## Appendix: Competitive bound for the DRAM power-down time-out

### 1. Model and conventions

A stack of high-bandwidth memory (HBM) serves an accelerator. Between the last access of one kernel and the first access of the next it is idle for a gap of length $t>0$. The memory controller does not know $t$ while the gap runs. It uses a time-out $\tau$: the stack waits in standby, and if the gap has lasted for $\tau$, the controller sends the stack into power-down, where it stays until the gap ends.

The premises are these.

- Standby takes the power $P_s$ and power-down takes $P_d$, with $0<P_d<P_s$. The saving is $\Delta P=P_s-P_d$.
- Both powers are means that include refresh, and refresh requires no exit from power-down.
- Each entry together with its exit costs an energy $E>0$ on top of $P_d$. This energy does not depend on the time spent in power-down, and the transitions take no time.
- The stack is in standby at the start of the gap and has to be back in standby at its end.
- The gap lengths are the same whichever controller is used. The energy of the kernels themselves is left out of all sums.
- A gap with $t=\tau$ counts as one in which power-down is entered and left at once.

The comparison is with an informed controller, which knows every gap length in advance. Two measures of energy have to be kept apart. The *total energy* $W$ is everything the stack takes during the gap, including $E$ if it is spent. The *energy above the floor* is $A=W-P_d t$, where the floor $P_d t$ is what the stack would take if it spent the whole gap in power-down with free transitions.

For the time-out controller,

$$
W_\tau(t)=\begin{cases}P_s t, & t<\tau,\\ P_d t+\Delta P\,\tau+E, & t\ge\tau.\end{cases}\tag{1}
$$

The informed controller has two kinds of plan. If it never enters power-down, it takes $P_s t=P_d t+\Delta P\,t$. If it enters $n\ge1$ times and spends a time $u\ge0$ of the gap in standby, it takes $P_d t+\Delta P\,u+nE$, which is least for $u=0$ and $n=1$. Hence

$$
W^*(t)=P_d t+\min(\Delta P\,t,\;E).\tag{2}
$$

The two terms in the minimum are equal at the break-even time

$$
t^*=\frac{E}{\Delta P}.\tag{3}
$$

The worst-case ratio of a time-out is the supremum over $t>0$ of its energy divided by that of the informed controller. It is written $\rho$ for energies above the floor and $R$ for total energies.

The numerical example is a model stack with assumed parameters: $P_s=$ 2.5 W, $P_d=$ 1 W and $E=$ 3 µJ. They give $\Delta P=$ 1.50 W and $t^*=$ 2 µs.

### 2. A wrong derivation

**The derivation in this section is wrong, and so is its answer.** It sets out to find the worst-case ratio of total energies for the time-out $\tau=t^*$.

*Step 1.* For $t<t^*$ both controllers leave the stack in standby. Both take $P_s t$, and the ratio is 1.

*Step 2.* For $t\ge t^*$ the time-out controller spends $\Delta P\,t^*=E$ above the floor while it waits, and another $E$ on the transition. The informed controller spends $E$ once. The totals are

$$
W_{t^*}(t)=P_d t+2E,\qquad W^*(t)=P_d t+E.\tag{4}
$$

*Step 3.* The floor $P_d t$ is common to both controllers, so it drops out of the comparison:

$$
\frac{W_{t^*}(t)}{W^*(t)}=\frac{P_d t+2E}{P_d t+E}=\frac{2E}{E}=2.\tag{5}
$$

*Step 4.* The worst-case ratio of total energies is therefore $R=2$, and it is reached in every gap with $t\ge t^*$.

*Wrong answer.* In its worst gap the stack takes twice the total energy that an informed controller would need, and knowledge of the gap lengths could save half of that energy. For the model stack and a gap of length $t^*$, the informed controller takes 5 µJ, so the time-out controller is said to take 10 µJ.

### 3. The symptom

The claimed energy can be checked by adding up what the stack does. In a gap of length $t^*$ it stands by for the whole gap and then makes one transition. This takes

$$
W_{t^*}(t^*)=P_s t^*+E,\tag{6}
$$

which is 8 µJ for the model stack. The claim is larger by 2 µJ, and the model contains no process that could take this energy.

The same contradiction appears in symbols. By (2) and (3), the informed controller takes $P_d t^*+E=P_s t^*$ in this gap. A ratio of two would require $P_s t^*+E=2P_s t^*$, hence $E=P_s t^*$. The break-even condition says $E=\Delta P\,t^*$. The two statements agree if and only if $P_d=0$, which the premises exclude.

Long gaps give a second symptom. According to (4), the totals differ by the fixed amount $E$ for every $t\ge t^*$, while $W^*(t)$ grows without bound. Their ratio must therefore tend to 1 as $t\to\infty$. Step 4 claims that it stays at 2. For a gap of ten break-even times, the expressions in (4) give a ratio of 1.13 for the model stack.

### 4. The faulty line

Equations (1) to (4) are correct. The fault is the second equality sign in (5), which cancels a common summand from a quotient. A common summand drops out of a difference, and a common factor drops out of a quotient. The floor is a summand.

Cross-multiplication shows what the faulty equality would require. From

$$
(P_d t+2E)\,E=2E\,(P_d t+E)
$$

it follows that $P_d t\,E=2P_d t\,E$, and hence $P_d t=0$. The amount by which (5) overstates the ratio is

$$
2-\frac{P_d t+2E}{P_d t+E}=\frac{P_d t}{P_d t+E}.\tag{7}
$$

This is positive for every gap with $t\ge t^*$. The inequality $W_{t^*}(t)\le 2W^*(t)$ is therefore true, but equality is not reached. The number two belongs to the energies above the floor, for which the quotient $2E/E$ is the correct one.

### 5. The mended derivation

#### Energy above the floor

Let times be measured in units of $t^*$ and energies in units of $E$, with $s=t/t^*$ and $x=\tau/t^*$. Subtracting the floor from (1) and (2) gives

$$
a_x(s)=\begin{cases}s, & s<x,\\ x+1, & s\ge x,\end{cases}\qquad a^*(s)=\min(s,1).\tag{8}
$$

*The bound.* Let $x=1$. For $s<1$ the ratio $a_1/a^*$ is $s/s=1$. For $s\ge1$ it is $2/1=2$. Hence $\rho(1)=2$: with the time-out $\tau=E/\Delta P$, the energy above the floor is at most twice that of the informed controller, and the factor two is reached.

*No smaller ratio.* Let $x$ be positive and finite, and let the gap end just as power-down is entered, $s=x$. The ratio in this gap is

$$
\frac{x+1}{\min(x,1)}=\begin{cases}1+1/x, & x\le1,\\ 1+x, & x\ge1.\end{cases}\tag{9}
$$

Both branches are at least 2, with equality at $x=1$ and nowhere else. Two cases remain. If power-down is entered at once, $x=0$, a gap with $s<1$ has the ratio $1/s$, which is unbounded as $s\to0$. If power-down is never entered, a gap with $s>1$ has the ratio $s$, which is unbounded as $s\to\infty$. No fixed time-out therefore has a worst-case ratio below 2, and $\tau=t^*$ is the one that attains it.

The value in (9) is also the full worst-case ratio $\rho(x)$ for positive finite $x$. For $s\ge x$ the numerator $x+1$ is constant and the denominator does not decrease with $s$, so the ratio is greatest at $s=x$. For $s<x$ the ratio is $\max(1,s)$, which is smaller than (9).

#### Many gaps

Let a run of kernels leave gaps $t_1,\dots,t_N$. Each gap satisfies $A_{t^*}(t_i)\le2A^*(t_i)$, and summation over $i$ gives

$$
\sum_{i=1}^{N}A_{t^*}(t_i)\le2\sum_{i=1}^{N}A^*(t_i).\tag{10}
$$

The bound thus holds for the whole run. It is reached when every gap has $t_i\ge t^*$.

A deterministic rule that resets the time-out before each gap on the basis of earlier gaps does no better in the worst case. Once the rule has fixed $x_i$, a gap can be chosen whose ratio is at least 2:

- for positive finite $x_i$, the gap $s_i=x_i$, by (9);
- for $x_i=0$, the gap $s_i=1/2$, with the ratio $1/(1/2)=2$;
- for a rule that does not enter power-down in this gap, the gap $s_i=2$, with the ratio $2/1=2$.

Since the rule is deterministic, the whole run can be laid out in this way beforehand. Every term then has a ratio of at least 2, and so has the quotient of the sums.

#### Total energy

The floor is now put back. With $\varphi=P_d/\Delta P$, the floor in units of $E$ is $\varphi s$, and the ratio of total energies is

$$
\frac{\varphi s+a_x(s)}{\varphi s+a^*(s)}=1+\frac{a_x(s)-a^*(s)}{\varphi s+a^*(s)}.\tag{11}
$$

For $s\ge x$ the numerator of the last fraction is $x+1-\min(s,1)$. It is positive and does not increase with $s$, while the denominator increases. The fraction is therefore greatest at $s=x$.

For $s<x$ the numerator is $\max(s-1,0)$. It vanishes for $s\le1$. For $1<s<x$ the fraction is $(s-1)/(\varphi s+1)$, whose derivative $(1+\varphi)/(\varphi s+1)^2$ is positive. It stays below $(x-1)/(\varphi x+1)$, and so below the value $x/(\varphi x+1)$ that is reached at $s=x$.

The worst gap is again $s=x$, and for positive finite $x$

$$
R(x)=\begin{cases}1+\dfrac{1}{(1+\varphi)\,x}, & x\le1,\\[2ex] 1+\dfrac{x}{1+\varphi x}, & x\ge1.\end{cases}\tag{12}
$$

The first branch falls with $x$. The second rises, since the derivative of $x/(1+\varphi x)$ is $1/(1+\varphi x)^2>0$. The minimum lies at $x=1$. Because $1+\varphi=P_s/\Delta P$, its value is

$$
R(1)=1+\frac{\Delta P}{P_s}=2-\frac{P_d}{P_s}.\tag{13}
$$

The two limiting rules are no better. Immediate entry has an unbounded ratio, because $(\varphi s+1)/(\varphi s+s)$ grows without bound as $s\to0$. A controller that never enters power-down has the ratio $(\varphi s+s)/(\varphi s+1)$ for $s>1$. This rises towards $1+1/\varphi=P_s/P_d$, which is larger than $1+1/(1+\varphi)$.

The time-out $\tau=E/\Delta P$ is therefore the best fixed time-out under both measures, while the guaranteed factor depends on the measure. It is 2 for energy above the floor and $2-P_d/P_s$ for total energy. The two factors approach each other as $P_d/P_s\to0$. The argument that led to (10) carries the total-energy bound over to a run of gaps, with $R(1)$ in place of 2.

### 6. Size of the error for the HBM stack

For the model stack, (13) gives $R(1)=$ 1.60. The wrong derivation gives 2, which is too large by $P_d/P_s=$ 0.400, or by 25 % of the correct ratio. In the worst gap, of length $t^*$, the error shows in the following quantities. Mean power here means total energy divided by gap length, with the transition energy assigned to the gap.

| Quantity in the worst gap | Wrong | Correct |
|---|---|---|
| Ratio of total energies | 2 | 1.60 |
| Total energy with time-out (µJ) | 10 | 8 |
| Mean power with time-out (W) | 5 | 4 |
| Share that knowledge of the gap could save (%) | 50 | 37.5 |

The error in energy is $2P_s t^*-(P_s t^*+E)=P_d t^*$, and the error in mean power is $P_d$. The wrong derivation counts the floor twice.

The choice of time-out changes the two worst-case ratios as follows.

| Time-out | $\rho$, above the floor | $R$, total energy |
|---|---|---|
| $t^*/2$ | 3 | 2.20 |
| $t^*$ | 2 | 1.60 |
| $2t^*$ | 3 | 1.86 |
| never | unbounded | 2.50 |

The third row exposes the wrong answer once more. If 2 were the smallest worst-case ratio of total energies, no time-out could stay below it. For the model stack, the time-out $2t^*$ does so, although it is not the best choice.

Both worst-case ratios are smallest at $\tau=t^*$, where $\rho$ just touches 2, while $R$ lies below 2 over a range of time-outs on either side. The curves show (9) and (12) against $\tau/t^*$, with $P_s=$ 2.5 W and $P_d=$ 1 W held fixed.

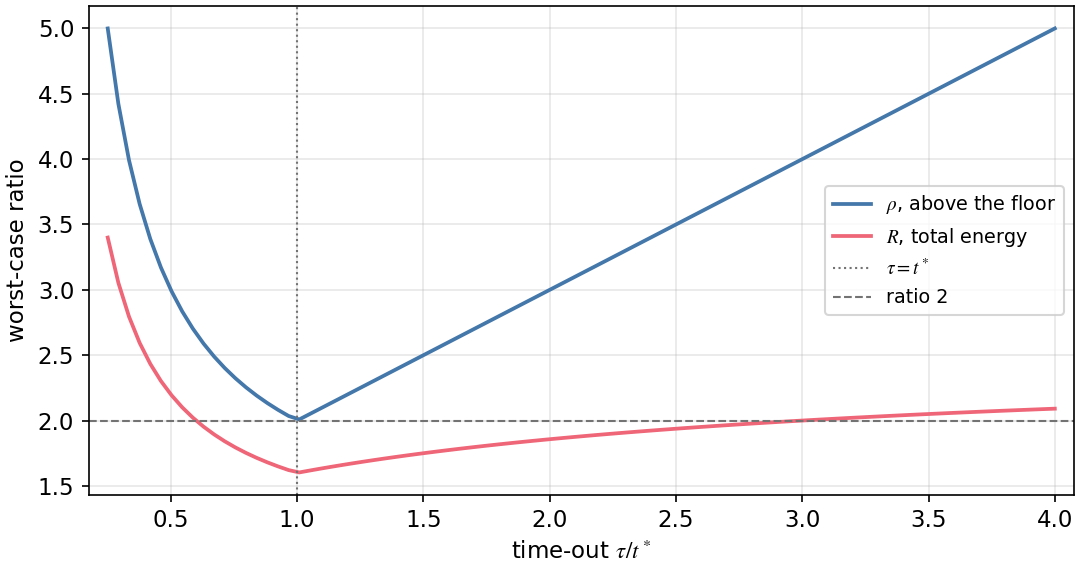

A run with several gaps shows how the error accumulates. Let three successive gaps between kernels last 0.5 µs, 3 µs and 20 µs. The first is shorter than $t^*$ and the other two are longer. With $\tau=t^*$ the energies are:

| Energy over three gaps | Time-out (µJ) | Informed (µJ) | Ratio |
|---|---|---|---|
| Above the floor | 12.8 | 6.75 | 1.89 |
| Total | 36.2 | 30.2 | 1.20 |

Both ratios respect their bounds. The wrong derivation assigns the ratio 1 to the first gap and 2 to each of the others, and so predicts a total of 59.2 µJ for the time-out controller. The excess is 23 µJ. In general, each gap with $t\ge t^*$ contributes

$$
2(P_d t+E)-(P_d t+2E)=P_d t\tag{14}
$$

to the error. The error in energy therefore grows in proportion to the length of such gaps, whereas the true excess of the time-out controller over the informed one stays at $E$ per gap.